# Angular broadening tied to nuclear energy loss

**Claim.** An ion of mass $M_1$ and kinetic energy $E$ crosses a target with $N$ atoms of mass $M_2$ per volume. I want to show that soft elastic collisions broaden its direction at the rate

$$\frac{d\langle\Theta^2\rangle}{dx}=\frac{M_2}{M_1}\,\frac{N S_n(E)}{E},$$

and that, with nuclear loss as the sole energy loss,

$$\langle\Theta^2\rangle=\frac{M_2}{M_1}\,\ln\frac{E_0}{E}.$$

## Conventions and premises

I write $\phi$ for the laboratory deflection in one collision and $\Theta$ for the accumulated angle between the initial and the current direction. Both are space angles in radians. The coordinate $x$ is path length along the trajectory. The energy transferred in one collision is $T$, and the nuclear stopping cross section is $S_n=\int T\,d\sigma$. I abbreviate $\mu=M_2/M_1$ and $t=T/E$, with $E$ the energy just before the collision.

My premises are:

1. Collisions are binary, elastic and nonrelativistic, and each target atom is free and at rest beforehand.
2. The target is random and homogeneous. The azimuth of each deflection is uniform and independent of the other azimuths and of all energy transfers.
3. Collisions are soft: $t\le s\gamma$ with $s\ll1$, where $\gamma E$ is the largest transfer that the kinematics permits.
4. The accumulated angle is small, so I keep $\Theta^2$ and drop fourth-order terms.
5. For the logarithmic law, electronic loss is set to zero.

## Step 1: one collision

Let $p$ and $p'$ be the magnitudes of the ion momentum before and after the collision, and $q$ that of the recoil momentum. Momentum conservation gives

$$q^2=p^2+p'^2-2pp'\cos\phi .$$

Elastic energy conservation fixes the three magnitudes: $p^2=2M_1E$, $p'^2=2M_1(E-T)$ and $q^2=2M_2T$. I insert them and divide by $2M_1E$:

$$\mu t=2-t-2\sqrt{1-t}\,\cos\phi .$$

Hence

$$\cos\phi=\frac{1-\tfrac12(1+\mu)t}{\sqrt{1-t}} .$$

To see the small-angle behaviour I form the sine:

$$\sin^2\phi=\frac{(1-t)-\left[1-\tfrac12(1+\mu)t\right]^2}{1-t}
=\frac{\mu t-\tfrac14(1+\mu)^2t^2}{1-t}.$$

With

$$\gamma=\frac{4\mu}{(1+\mu)^2}$$

this becomes

$$\sin^2\phi=\mu t\,\frac{1-t/\gamma}{1-t}.$$

Since $\sin^2\phi$ cannot be negative, $t\le\gamma$. This identifies $\gamma E$ as the largest transfer, reached in a head-on collision.

Now I use softness. Because $\gamma\le1$, the condition $t\le s\gamma$ makes both $t$ and $t/\gamma$ small. It also makes the deflection small, since

$$\mu t\le s\mu\gamma=\frac{4s\mu^2}{(1+\mu)^2}<4s .$$

On the branch that starts from $\phi=0$ at $t=0$, the leading order is therefore

$$\phi^2=\mu t=\frac{M_2}{M_1}\frac{T}{E},\qquad 1-\cos\phi=\frac{\mu t}{2}.$$

The mass ratio has a direct origin: to this order the recoil momentum is transverse, and $\phi=q/p=\sqrt{M_2T/(M_1E)}$.

## Step 2: adding deflections

Suppose the ion already travels at angle $\Theta$ to its initial direction. It is then deflected by $\phi$ at azimuth $\alpha$, measured from the plane containing the initial and current directions. The spherical law of cosines gives the new angle $\Theta'$:

$$\cos\Theta'=\cos\Theta\cos\phi+\sin\Theta\sin\phi\cos\alpha .$$

The azimuth is uniform, so the last term averages to zero:

$$\langle\cos\Theta'\rangle_\alpha=\cos\Theta\cos\phi .$$

I repeat this for $n$ collisions with a fixed list of transfers. Premise 2 keeps every azimuth uniform when that list is fixed, so

$$\langle\cos\Theta\rangle=\prod_{i=1}^{n}\cos\phi_i .$$

For small accumulated angles, $\langle\cos\Theta\rangle=1-\langle\Theta^2\rangle/2$, and hence

$$\langle\Theta^2\rangle=-2\ln\langle\cos\Theta\rangle$$

to the order kept. The logarithm turns the product into a sum, which is why mean squared angles add.

## Step 3: the rate per path length

I first take all ions at path length $x$ to have the same energy $E(x)$. In a path element $dx$, the mean number of collisions in the element $d\sigma$ of cross section is $N\,dx\,d\sigma$. Each such collision multiplies the mean cosine by $\cos\phi$. To first order in $dx$,

$$d\langle\cos\Theta\rangle=-\langle\cos\Theta\rangle\,N\,dx\int(1-\cos\phi)\,d\sigma .$$

Dividing by $\langle\cos\Theta\rangle\,dx$ and using the soft result of Step 1,

$$\frac{d}{dx}\ln\langle\cos\Theta\rangle
=-N\int\frac{\mu T}{2E}\,d\sigma
=-\frac{\mu N S_n}{2E}.$$

Multiplication by $-2$ gives

$$\boxed{\frac{d\langle\Theta^2\rangle}{dx}=\frac{M_2}{M_1}\frac{N S_n(E)}{E}}$$

The interaction potential enters through $S_n$ alone, because $\phi^2$ and $T$ are proportional at fixed $E$.

## Step 4: from the rate to the logarithm

With no electronic loss and no energy spread at given $x$,

$$\frac{dE}{dx}=-N S_n .$$

I divide the broadening rate by this equation. Both $N$ and $S_n$ cancel:

$$\frac{d\langle\Theta^2\rangle}{dE}=-\frac{\mu}{E}.$$

The ion starts with $\Theta=0$ at $E_0$. Integration down to $E$ gives

$$\boxed{\langle\Theta^2\rangle=\mu\int_E^{E_0}\frac{dE'}{E'}=\frac{M_2}{M_1}\ln\frac{E_0}{E}}$$

Thus the broadening at a given fractional energy loss requires neither the target density nor the stopping cross section.

## Step 5: removing the single-energy assumption

Step 4 ignored the spread of energies at fixed path length. I can remove that assumption by following one energy history from $E_0$ to $E$. After each collision the energy is multiplied by $1-t_i$, so

$$\ln\frac{E_0}{E}=-\sum_i\ln(1-t_i).$$

I define two functions of a single transfer:

$$g(t)=-2\ln\cos\phi=\ln(1-t)-2\ln\left[1-\tfrac12(1+\mu)t\right],$$

$$h(t)=-\mu\ln(1-t).$$

Step 2 gives $-2\ln\langle\cos\Theta\rangle=\sum_i g(t_i)$, while $\mu\ln(E_0/E)=\sum_i h(t_i)$. The question is how closely $g$ follows $h$. Differentiation yields

$$\frac{g'(t)}{h'(t)}=1-\frac{(1-\mu^2)\,t}{2\mu\left[1-\tfrac12(1+\mu)t\right]} .$$

For $\mu<1$, the ratio equals 1 at $t=0$ and decreases as $t$ grows. Since $g(0)=h(0)=0$ and $h'>0$, the quotient $g(t)/h(t)$ is the average of $g'/h'$ over the interval from 0 to $t$, weighted by $h'$. The average of a decreasing function over a growing interval that starts at 0 also decreases.

Let $t_c=s\gamma$ be the largest permitted fractional transfer and let $R_c=g(t_c)/h(t_c)$. Then every collision obeys $R_c h\le g\le h$. Summing over the history,

$$R_c\,\mu\ln\frac{E_0}{E}\;\le\;-2\ln\langle\cos\Theta\rangle\;\le\;\mu\ln\frac{E_0}{E}\qquad(M_2<M_1).$$

The same bounds hold after averaging over histories that end at the same $E$, because each history's mean cosine lies between the same two limits. As $s\to0$, $R_c\to1$ and the bounds close on the logarithmic law. The upper bound did not use softness, so for a heavy ion in a light target the logarithm is a ceiling on $-2\ln\langle\cos\Theta\rangle$.

For equal masses, $g'/h'=1$ for every $t<1$. In that case $\langle\cos\Theta\rangle=\sqrt{E/E_0}$ follows without the soft or small-angle premise.

## Numerical illustration: Pb in B

I take a Pb ion with $M_1=$ 207.2 amu and $E_0=$ 60 keV in a model random target of B atoms with $M_2=$ 10.81 amu. The ion loses 10 percent of its energy, all of it in nuclear collisions, and ends at $E=$ 54 keV.

For the soft premise I use an assumed cap $s=$ 0.05: no collision transfers more than this fraction of the kinematic maximum. The angles below are therefore results for this model.

The inputs of the logarithmic law are

$$\mu=0.0522,\qquad \ln\frac{E_0}{E}=0.105.$$

Their product is

$$\langle\Theta^2\rangle=0.00550\ \mathrm{rad}^2,$$

so the rms space angle is

$$\Theta_{\rm rms}=0.0741\ \mathrm{rad}=4.25^\circ .$$

In the small-angle limit $\Theta^2=\Theta_y^2+\Theta_z^2$, where $y$ and $z$ are two perpendicular transverse directions. Azimuthal symmetry makes the two mean squares equal. The rms angle projected on one plane is thus $\Theta_{\rm rms}/\sqrt2=$ 3.00°.

I check the effect of the finite cap with Step 5. The kinematic factor is $\gamma=$ 0.189, so $t_c=$ 0.00943 and $R_c=$ 0.955. The angle $\sqrt{-2\ln\langle\cos\Theta\rangle}$, which equals the rms angle to the order kept, lies between 4.15° and 4.25° for every permitted energy history. The cap also requires at least 12 collisions, since each one reduces $\ln E$ by at most $-\ln(1-t_c)$.

The plot below shows the logarithmic law for Pb in B as a function of the fractional nuclear energy loss, together with the lower bounds of Step 5 for the cap $s=$ 0.05 and for a looser cap $s=$ 0.5. The angle rises steeply at first and then more slowly. The lower bound for the tighter cap stays close to the logarithmic law, while the looser cap leaves a much wider range of permitted angles.

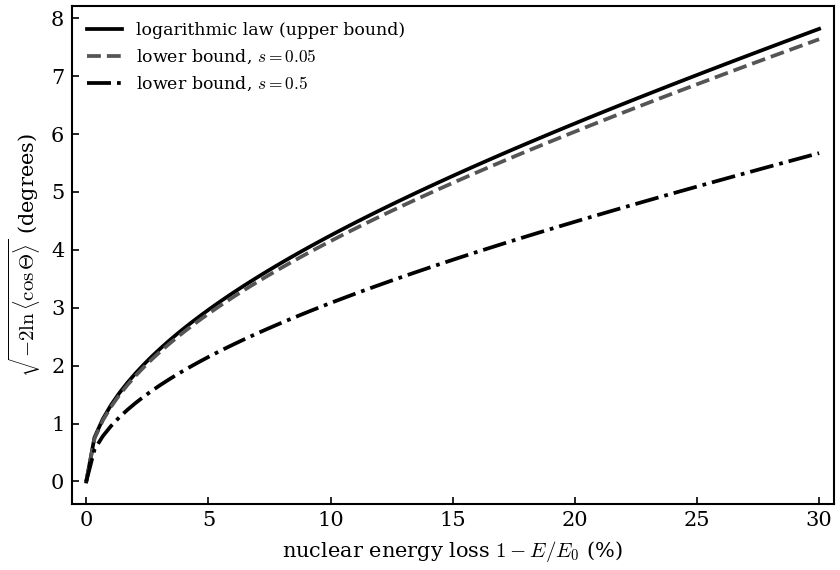

For this model, a 10 percent nuclear energy loss therefore gives an rms space angle of 4.25° by the soft-collision law.